# Defocus contrast of an alternating phase-shifting grating under a disc source

## Problem

An ArF exposure tool images an alternating phase-shifting grating in air, taken as a medium of refractive index 1. The source is a uniform, incoherent disc centred on the optical axis.

| Quantity | Symbol | Value |
|---|---|---|
| Wavelength (assumed) | $\lambda$ | 193 nm |
| Numerical aperture | $\mathrm{NA}$ | 0.60 |
| Partial coherence factor | $\sigma$ | 0.15 |
| Printed pitch | $p$ | 220 nm |
| Defocus | $z$ | 400 nm |

All lengths are referred to the wafer side. The mask is thin: clear openings of width $w<p$ repeat at distance $p$ on an opaque ground, and their transmissions alternate between $+1$ and $-1$. The amplitude period is therefore $2p$. Imaging is scalar, the pupil transmits uniformly, and there is no aberration besides defocus. The diffraction amplitudes do not depend on the direction of illumination.

Find:

1. which diffraction orders form the image;
2. the fringe contrast at the stated defocus, with the paraxial defocus phase;
3. the contrast when the defocus phase is kept without the paraxial expansion.

Contrast means $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$.

## Answer

The orders $+1$ and $-1$ form the image for every source point. In the paraxial model the contrast is

$$
V=\left|\frac{2J_1(u)}{u}\right|,\qquad u=\frac{2\pi z\,\sigma\mathrm{NA}}{p}.
$$

Here $u=$ 1.03, and $V=$ 0.874. The unexpanded phase gives a contrast of 0.844.

## Solution

### 1. Orders in the pupil

Put $x=0$ at the centre of an opening with transmission $+1$. The mask function obeys $t(x+p)=-t(x)$, so its Fourier coefficients of even order vanish, the zero order included. The first-order coefficients are equal:

$$
a_{\pm1}=\frac{1}{2p}\int_{-p/2}^{3p/2}t(x)\,e^{\mp i\pi x/p}\,dx=\frac{2}{\pi}\sin\frac{\pi w}{2p}\equiv a .
$$

Describe a plane wave by its transverse direction cosines. A source point has $\mathbf s=(s_x,s_y)$ with $|\mathbf s|\le S$, where

$$
S=\sigma\,\mathrm{NA}=0.15\times 0.60=0.0900.
$$

Order $m$ leaves in direction $\mathbf s+m\mathbf q$, where $\mathbf q$ points along $x$ and has length

$$
q=\frac{\lambda}{2p}=\frac{193\ \text{nm}}{2\times 220\ \text{nm}}=0.439.
$$

The first orders lie at most $q+S=$ 0.529 from the pupil centre, which is less than $\mathrm{NA}=$ 0.60. Both are collected for every source point. The third orders lie at least $3q-S=$ 1.23 from the centre, which exceeds $\mathrm{NA}$. They are blocked, and so are all higher odd orders. The image is a two-beam image.

### 2. Fringe shift from one source point

Use the time factor $e^{-i\omega t}$, let $z$ increase along the direction of propagation from best focus, and write $k=2\pi/\lambda$. A plane wave with transverse direction $\mathbf v$ acquires the phase $kz\sqrt{1-|\mathbf v|^2}$. The paraxial expansion replaces this by $kz(1-|\mathbf v|^2/2)$.

For the two collected orders,

$$
|\mathbf s\pm\mathbf q|^2=|\mathbf s|^2+q^2\pm2qs_x .
$$

The terms $|\mathbf s|^2+q^2$ give both beams the same phase and drop out of the intensity. The remaining terms leave

$$
|U|=2a\left|\cos\!\left[kq(x-zs_x)\right]\right| .
$$

Since $kq=\pi/p$, the intensity from this source point is

$$
I_{\mathbf s}(x)=2a^2\left[1+\cos\frac{2\pi(x-zs_x)}{p}\right].
$$

Each source point gives fringes of contrast 1, displaced by $zs_x$. At the edge of the source on the $x$ axis the displacement is

$$
zS=400\ \text{nm}\times 0.0900=36\ \text{nm}.
$$

### 3. Average over the disc

Intensities from different source points add. Set $s_x=S\tau$. The chord of the disc at $\tau$ has a length proportional to $\sqrt{1-\tau^2}$, so the normalised weight is $(2/\pi)\sqrt{1-\tau^2}$ on $-1\le\tau\le1$. This weight is even in $\tau$, and the sine part of the displaced cosine averages to zero. Hence

$$
I(x)=2a^2\left[1+C\cos\frac{2\pi x}{p}\right],\qquad
C=\frac{2}{\pi}\int_{-1}^{1}\sqrt{1-\tau^2}\,\cos(u\tau)\,d\tau ,
$$

with $u=2\pi zS/p$.

To evaluate $C$, expand the cosine in powers of $u\tau$. The substitution $\tau=\sin\varphi$ and Wallis's integral give

$$
\frac{2}{\pi}\int_{-1}^{1}\tau^{2m}\sqrt{1-\tau^2}\,d\tau=\frac{(2m)!}{4^m\,m!\,(m+1)!}.
$$

The factor $(2m)!$ cancels against the cosine series, so

$$
C=\sum_{m=0}^{\infty}\frac{(-1)^m}{m!\,(m+1)!}\left(\frac u2\right)^{2m}=\frac{2J_1(u)}{u}.
$$

The last step is the power series of the Bessel function $J_1$. The extrema of $I(x)$ are $2a^2(1\pm|C|)$, and the contrast is therefore $V=|C|$. At $z=0$ the series gives $C=1$.

### 4. Numerical value

The lengths cancel in

$$
u=\frac{2\pi\times 400\ \text{nm}\times 0.0900}{220\ \text{nm}}=1.03,
$$

and with $J_1(u)=$ 0.449,

$$
V=\frac{2\times 0.449}{1.03}=0.874.
$$

The ratio of minimum to maximum intensity is

$$
\frac{I_{\min}}{I_{\max}}=\frac{1-V}{1+V}=0.0675,
$$

whereas it is zero in focus. The wavelength has cancelled from $u$; it enters the paraxial solution through the collection conditions of step 1.

### 5. Unexpanded defocus phase

Let $\gamma_\pm=\sqrt{1-|\mathbf s\pm\mathbf q|^2}$. The phase difference between the two orders due to defocus is

$$
\Phi=kz(\gamma_+-\gamma_-)=kz\,\frac{\gamma_+^2-\gamma_-^2}{\gamma_++\gamma_-}
=-\frac{2\pi zs_x}{p}\,\frac{2}{\gamma_++\gamma_-}.
$$

The fringes now shift by $2zs_x/(\gamma_++\gamma_-)$. Because $\gamma_++\gamma_-<2$, this shift is larger in magnitude than $zs_x$ whenever $s_x\ne0$.

The phase $\Phi$ changes sign with $s_x$, so the coefficient of $\cos(2\pi x/p)$ is the disc average of $\cos\Phi$. In polar coordinates, $\mathbf s=S\rho(\cos\theta,\sin\theta)$, it is

$$
C_{\text{full}}=\frac1\pi\int_0^1\!\rho\,d\rho\int_0^{2\pi}\!d\theta\,\cos\Phi=0.844.
$$

This value is positive and is therefore the contrast.

Its order relative to the paraxial value follows from a bound. Collected orders have $\gamma_\pm\ge\sqrt{1-\mathrm{NA}^2}$, so

$$
|\Phi|\le\frac{u}{\sqrt{1-\mathrm{NA}^2}}=1.29<\pi .
$$

The cosine decreases between 0 and $\pi$. The larger fringe shifts therefore lower the contrast, from 0.874 in the paraxial model to 0.844 with the unexpanded phase.

The contrast falls with increasing defocus in both models, and the unexpanded phase lowers it by a margin that widens over the plotted range. The curves show the contrast against $z$ for $\lambda=$ 193 nm, $\mathrm{NA}=$ 0.60, $\sigma=$ 0.15 and $p=$ 220 nm, with the stated defocus of 400 nm marked.

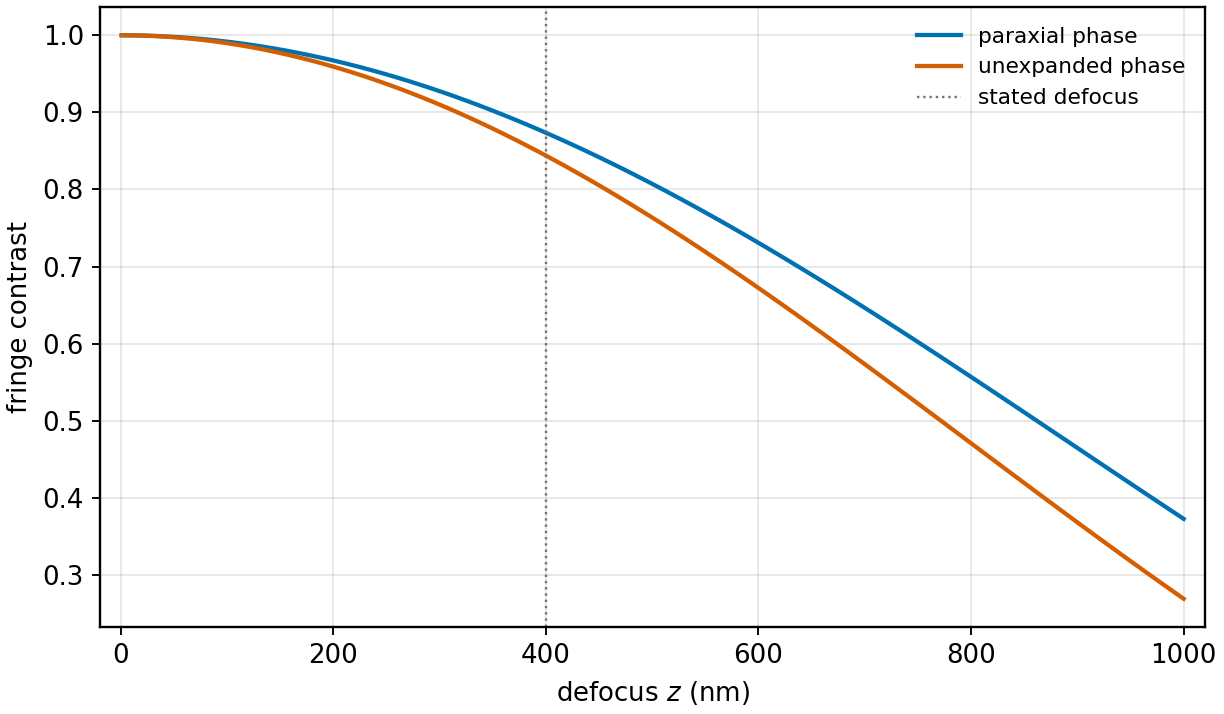

